# Prediction: thinner alumina will carry more voltage

Thin one layer of a series capacitor at fixed source voltage, and its share of the voltage is expected to fall. That holds when both layers have positive capacitance. In this Landau model of a hafnia-type ferroelectric on alumina, the orange curve slopes downward, and the expectation should fail.

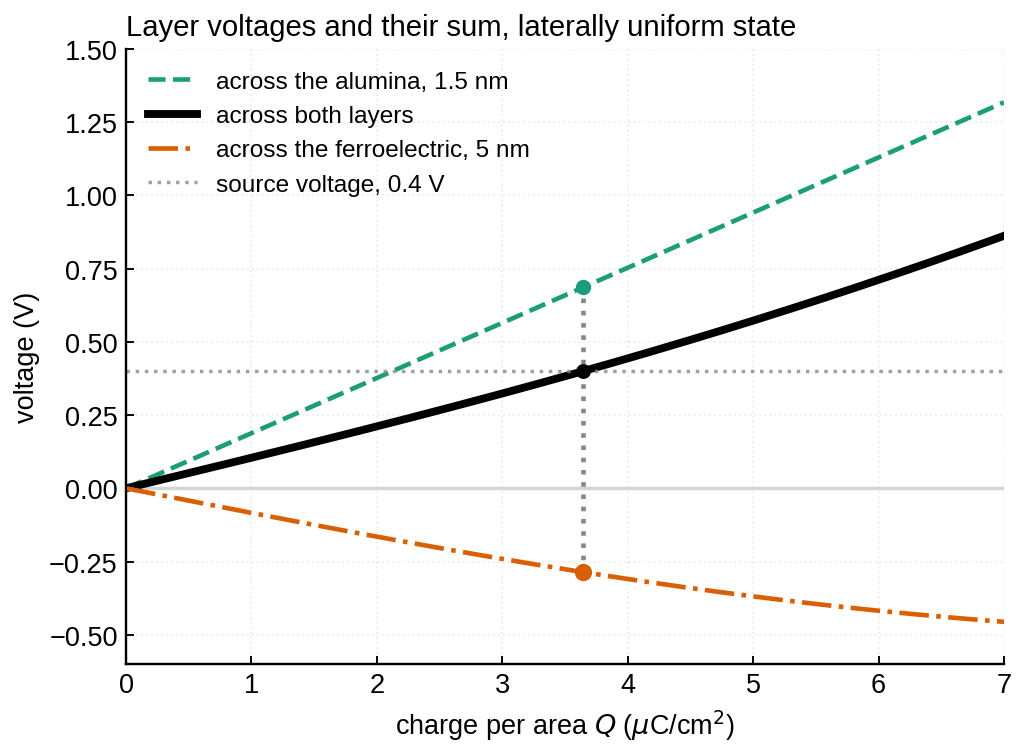

**Prediction:** cut the alumina from 1.5 to 1.0 nm and keep the source at 0.4 V. The alumina voltage will rise above the teal dot.

At each charge, the teal line drops to two thirds of its height, while the orange curve stays put because the ferroelectric is unchanged. Add the two at $Q=6$, then at the right edge: the first sum lies below the dotted source line, the second just above it. The black dot must therefore move to about 6.8 µC/cm². There the shortened teal line stands near 0.85 V. The charge has grown by more than the factor of 1.5 by which the alumina was thinned, so the alumina field nearly doubles, to about 8.5 MV/cm.

The prediction is for a laterally uniform polarization. With narrow domain walls, the uniform state drawn here is already unstable to domains, so a test needs a film in which they are suppressed.